# Which carriers get captured: reading the energy scale

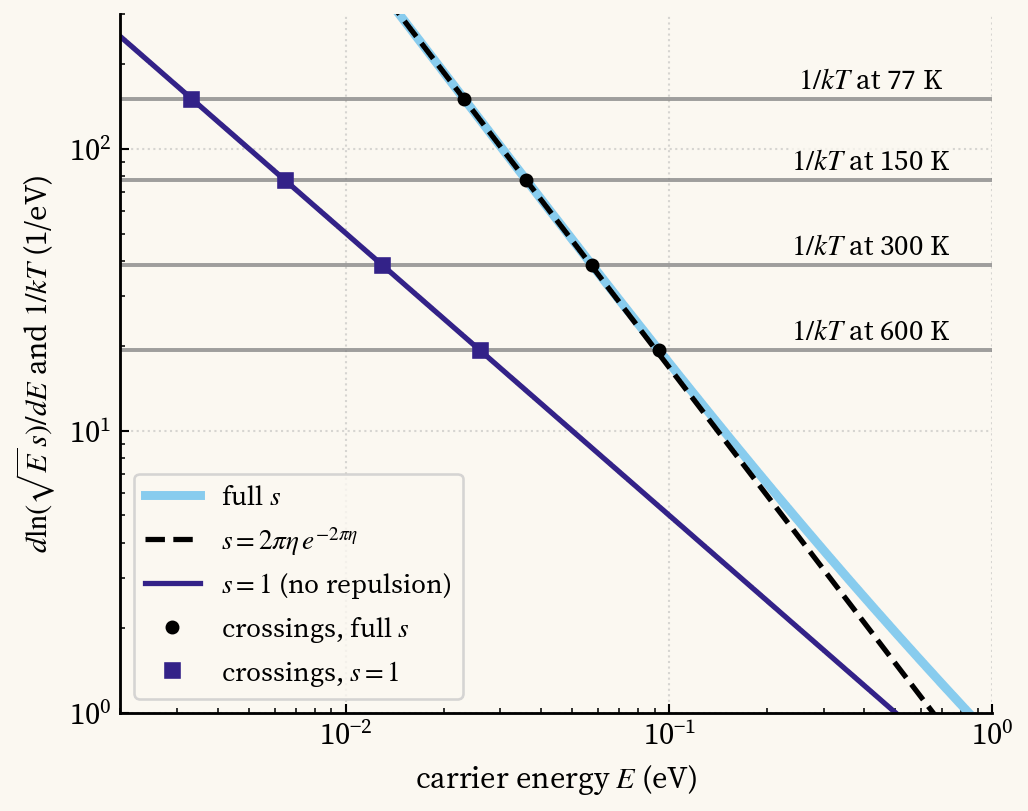

The curves describe electrons captured by a singly negative defect in a silicon-like medium (isotropic mass 0.3, permittivity 12, no screening). The factor $s$ is the electron density at the defect relative to that without repulsion; in it, $\eta=\sqrt{E_R/E}$ with $E_R=0.028$ eV. If the defect core captures equally well at all energies, the energies of captured carriers are distributed as $\sqrt E\,s\,e^{-E/kT}$. This has its maximum where a curve crosses the grey line for $1/kT$.

Reading the markers gives:

| $T$ (K) | peak with repulsion, black dot (eV) | peak without, dark blue square (eV) | ratio | difference (eV) |
|---|---|---|---|---|
| 77 | 0.023 | 0.0033 | 7.0 | 0.020 |
| 150 | read it | 0.0065 | | |
| 300 | 0.058 | 0.013 | 4.5 | 0.045 |
| 600 | 0.093 | 0.026 | 3.6 | 0.067 |

**The large effect is the repulsion.** It moves the peak by a factor of several at every marked temperature. The last two columns run in opposite directions: on heating, the ratio falls while the shift in eV more than triples. The logarithmic axis shows only the first trend, as a narrowing gap between dot and square.

Both trends follow from the slopes. Without repulsion, the peak lies at $kT/2$, proportional to $T$. With strong repulsion, $s\approx2\pi\eta\,e^{-2\pi\eta}$. Its prefactor cancels the $\sqrt E$, and the derivative of the exponent falls as $E^{-3/2}$. The peak therefore moves as $T^{2/3}$: more slowly than $kT$, but still upward. To test this, divide the 300 K entry by $2^{2/3}\approx1.59$ and compare the result with the dot on the 150 K line.

**The negligible effect is the difference between the full $s$ and its strong-repulsion form**, as far as the peak position between 77 and 600 K is concerned. Even on the 600 K line, the dashed curve crosses only about 2% to the left of the dot, near the limit of what the eye can resolve.

**The range has an end.** Follow the curves to the bottom edge, where $1/kT=1$ eV⁻¹ and the temperature would be about 11 600 K. There, compare the gap from dark blue to dashed with the gap from dashed to light blue. They are about equally wide, so the correction now matters as much as the shift that the simple form predicts. That temperature is far beyond any working semiconductor; for the four marked temperatures, the simple form is enough to locate the peak.